\section*{Coulomb-capture time for metal--acceptor pairing}

\subsection*{Statement}

Mobile donors of charge $+q$, present at density $n$, are captured by fixed acceptors of charge $-q$, present at density $N_A$. Under the premises below the density of unpaired donors decays as
\begin{equation}
n(t)=n_0\,e^{-t/\tau},\qquad
\tau=\frac{\varepsilon k_B T}{q^2 D N_A}.
\label{eq:result}
\end{equation}
Here $q>0$ is the elementary charge, $\varepsilon=\varepsilon_r\varepsilon_0$ the absolute static permittivity of the semiconductor, $D$ the diffusion coefficient of the donor at the temperature $T$, and $n_0$ the donor density at $t=0$. SI units are used, and densities are numbers per volume.

With the Coulomb radius
\begin{equation}
R_C=\frac{q^2}{4\pi\varepsilon k_B T},
\label{eq:rc}
\end{equation}
the distance at which the attraction energy of one donor and one acceptor equals $k_BT$ in magnitude, the same time reads
\begin{equation}
\tau=\frac{1}{4\pi D R_C N_A}.
\label{eq:rcform}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The semiconductor is homogeneous and isotropic, its temperature is uniform, and the acceptors are immobile point charges.
\item The donors start with uniform density. They move by diffusion and by drift in the mean electric field $\mathbf E$, with the mobility given by the Einstein relation for dilute particles, $\mu=qD/(k_BT)$.
\item A donor that comes within the capture radius $a$ of an acceptor forms a pair with it. The pair is neutral and immobile, does not dissociate, and captures no further donor.
\item The semiconductor is neutral on average. Its positive charge, carried by holes and unpaired donors, is spread uniformly and does not gather around the acceptors. This is the neglect of screening clouds.
\item The result is the limit $a/R_C\to0$ and $n_0/N_A\to0$.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: current into one acceptor.}
Consider first an isolated acceptor at the origin, with donor density $c(r)$ around it and $c\to n$ far away. With the zero of energy at infinity, a donor at distance $r$ has the energy
\begin{equation}
U(r)=-\frac{q^2}{4\pi\varepsilon r}=-k_BT\,\frac{R_C}{r}.
\end{equation}
The force on it is $-dU/dr=-k_BT R_C/r^2$, directed inward. By the Einstein relation the drift velocity is $D/(k_BT)$ times the force. The number of donors crossing a sphere of radius $r$ inward per unit time is therefore
\begin{equation}
I=4\pi r^2 D\left(\frac{dc}{dr}+\frac{R_C}{r^2}\,c\right).
\label{eq:current}
\end{equation}
In a steady profile no donors accumulate between two spheres, so $I$ does not depend on $r$. Since
\begin{equation}
\frac{d}{dr}\,e^{-R_C/r}=\frac{R_C}{r^2}\,e^{-R_C/r},
\end{equation}
multiplying (\ref{eq:current}) by $e^{-R_C/r}/(4\pi r^2D)$ turns its right side into a total derivative:
\begin{equation}
\frac{d}{dr}\left(c\,e^{-R_C/r}\right)=\frac{I}{4\pi D}\,\frac{e^{-R_C/r}}{r^2}.
\label{eq:total}
\end{equation}
Capture at $r=a$ means $c(a)=0$. Integrating (\ref{eq:total}) from $a$ to infinity gives
\begin{equation}
n=\frac{I}{4\pi D R_C}\left(1-e^{-R_C/a}\right).
\end{equation}
The capture coefficient $K=I/n$ of the isolated acceptor is thus
\begin{equation}
K=\frac{4\pi D R_C}{1-e^{-R_C/a}}.
\label{eq:K}
\end{equation}
For $R_C\to0$ the denominator tends to $R_C/a$, and $K$ becomes $4\pi Da$, the coefficient of an uncharged absorbing sphere of radius $a$.

\paragraph{Step 2: small capture radius.}
For $a/R_C\to0$ the exponential in (\ref{eq:K}) vanishes, and
\begin{equation}
K_0=4\pi D R_C=\frac{q^2D}{\varepsilon k_BT}=\frac{q\mu}{\varepsilon}.
\label{eq:K0}
\end{equation}
The capture radius has dropped out. The density profile shows why. Integrating (\ref{eq:total}) from $a$ to $r$ and inserting $I=Kn$ gives
\begin{equation}
\frac{c(r)}{n}=\frac{1-\exp\left[-R_C\left(\frac1a-\frac1r\right)\right]}{1-e^{-R_C/a}}.
\label{eq:profile}
\end{equation}
Close to the capture sphere, where $r-a\ll a$, the exponent is $-R_C(r-a)/a^2$. The density thus climbs from zero to $n$ within a layer of thickness of order $\delta=a^2/R_C$. This thickness tends to zero with $a$, and so does the time $\delta^2/D$ in which diffusion crosses the layer. At every fixed $r>0$ the density tends to $n$. Outside the vanishing layer there is no density gradient, and drift alone carries the current. Gauss's law then gives (\ref{eq:K0}) a second time: the inward field flux through a sphere around the acceptor is $q/\varepsilon$, and multiplication by $\mu n$ gives $I=\mu nq/\varepsilon$.

The capture coefficient levels off at $K_0$ when the capture radius is small compared with $R_C$, and approaches that of an uncharged absorbing sphere when it is large. The figure shows $K$ from (\ref{eq:K}) in units of $K_0=4\pi DR_C$ against $a/R_C$, with $D$ and $R_C$ held fixed.

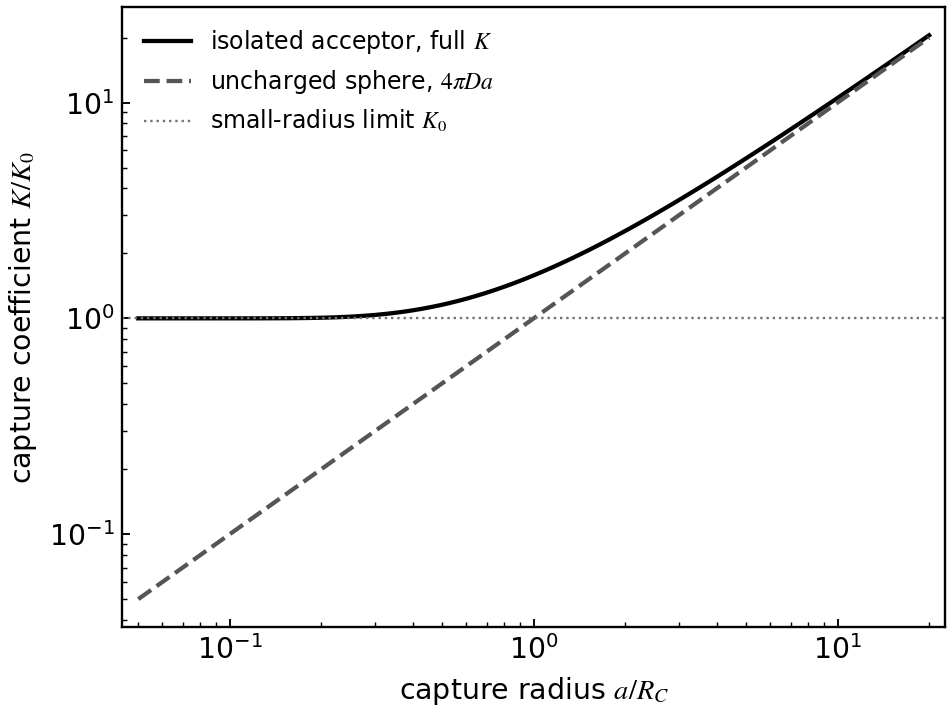

\paragraph{Step 3: many acceptors.}
Let $N(t)$ be the density of unpaired acceptors. Close to any one of them its own field grows as $1/r^2$, while the field of all other charges stays finite. The layer found in Step 2 therefore keeps its form as $a\to0$, and its thickness again vanishes. Between the acceptors the donor density obeys
\begin{equation}
\frac{\partial c}{\partial t}=D\nabla^2c-\mu\,\nabla\cdot(c\,\mathbf E).
\label{eq:dd}
\end{equation}
By neutrality the uniform positive charge density is $qN$, so Gauss's law between the acceptors reads
\begin{equation}
\nabla\cdot\mathbf E=\frac{qN}{\varepsilon}.
\end{equation}
Insert a spatially uniform density $c=n(t)$ into (\ref{eq:dd}). The diffusion term vanishes, as does the term with $\nabla c$ in the drift part. What remains is
\begin{equation}
\frac{dn}{dt}=-\mu n\,\nabla\cdot\mathbf E=-\frac{q\mu}{\varepsilon}\,nN=-K_0\,nN.
\label{eq:rate}
\end{equation}
The right side is the same at every point, so a density that starts uniform stays uniform. This holds for any arrangement of the acceptors, because their positions do not enter $\nabla\cdot\mathbf E$ between them. Counting captures gives the same rate: each of the $N$ acceptors per unit volume takes up $K_0n$ donors per unit time.

\paragraph{Step 4: decay law.}
Each pair removes one donor and one acceptor, hence $N=N_A-n_0+n$. Write $M=N_A-n_0>0$. Equation (\ref{eq:rate}) becomes $dn/dt=-K_0n(M+n)$, and separation of variables uses
\begin{equation}
\frac{1}{n(M+n)}=\frac1M\left(\frac1n-\frac1{M+n}\right).
\end{equation}
Integration from $n_0$ to $n$, with $M+n_0=N_A$, yields
\begin{equation}
\frac{n}{M+n}=\frac{n_0}{N_A}\,e^{-K_0Mt},
\end{equation}
and solving for $n$ gives
\begin{equation}
n(t)=\frac{n_0M\,e^{-K_0Mt}}{N_A-n_0\,e^{-K_0Mt}}.
\label{eq:second}
\end{equation}
For $n_0/N_A\to0$ one has $M/N_A\to1$, and (\ref{eq:second}) reduces to $n=n_0e^{-K_0N_At}$. With $K_0$ from (\ref{eq:K0}), the time constant is
\begin{equation}
\tau=\frac{1}{K_0N_A}=\frac{\varepsilon k_BT}{q^2DN_A},
\end{equation}
which is (\ref{eq:result}).

The effect of a finite donor share follows from the same rate equation. Since $N$ lies between $N_A-n_0$ and $N_A$,
\begin{equation}
e^{-t/\tau}\le\frac{n(t)}{n_0}\le e^{-(1-n_0/N_A)\,t/\tau}.
\label{eq:bounds}
\end{equation}

\subsection*{Consequences}

\paragraph{Diffusion coefficient from a pairing time.}
Solving (\ref{eq:result}) for $D$ gives
\begin{equation}
D=\frac{\varepsilon k_BT}{q^2N_A\tau}.
\end{equation}
Under the premises, a decay constant measured at known $T$ and $N_A$ fixes $D$ without knowledge of the capture radius.

\paragraph{Temperature dependence.}
Let $D=D_0e^{-E_m/(k_BT)}$ with constant $D_0$ and migration energy $E_m$, and let $\varepsilon$ and $N_A$ be independent of temperature. Then $\tau\propto k_BT\,e^{E_m/(k_BT)}$, and
\begin{equation}
\frac{d\ln\tau}{d\,(1/k_BT)}=E_m-k_BT.
\end{equation}
The slope of $\ln\tau$ thus falls short of the migration energy by $k_BT$, whereas the slope of $\ln(\tau/T)$ equals $E_m$.

\subsection*{Numerical illustration}

Take a model of iron--boron pairing in silicon at 350 K, with a boron density of 10¹⁵ per cm$^3$. Iron is represented by mobile donors of charge $+q$ and boron by fixed acceptors of charge $-q$. The relative permittivity is assumed to be 12, the diffusion coefficient of the donor is assumed to be 30 nm$^2$/s, the capture radius is assumed to be 0.5 nm, and the initial ratio $n_0/N_A$ is assumed to be 0.001. The results are those of the model.

Equation (\ref{eq:rc}) gives a Coulomb radius of 3.98 nm. Equation (\ref{eq:result}) then gives
\begin{equation}
\tau=\frac{\varepsilon_r\varepsilon_0k_BT}{q^2DN_A}=666.7\ \mathrm{s},
\end{equation}
or 11.1 minutes. One tenth of the donors remains unpaired after $\tau\ln10$, which is 25.6 minutes.

Two of the limits can be checked with the formulas derived above. For an isolated acceptor, the finite capture radius in (\ref{eq:K}) multiplies the capture time by $1-e^{-R_C/a}$, which shortens it by 0.035 per cent. By (\ref{eq:bounds}), acceptor depletion in the limit of small capture radius leaves the decay between two exponentials with time constants of 666.7 s and 667.4 s.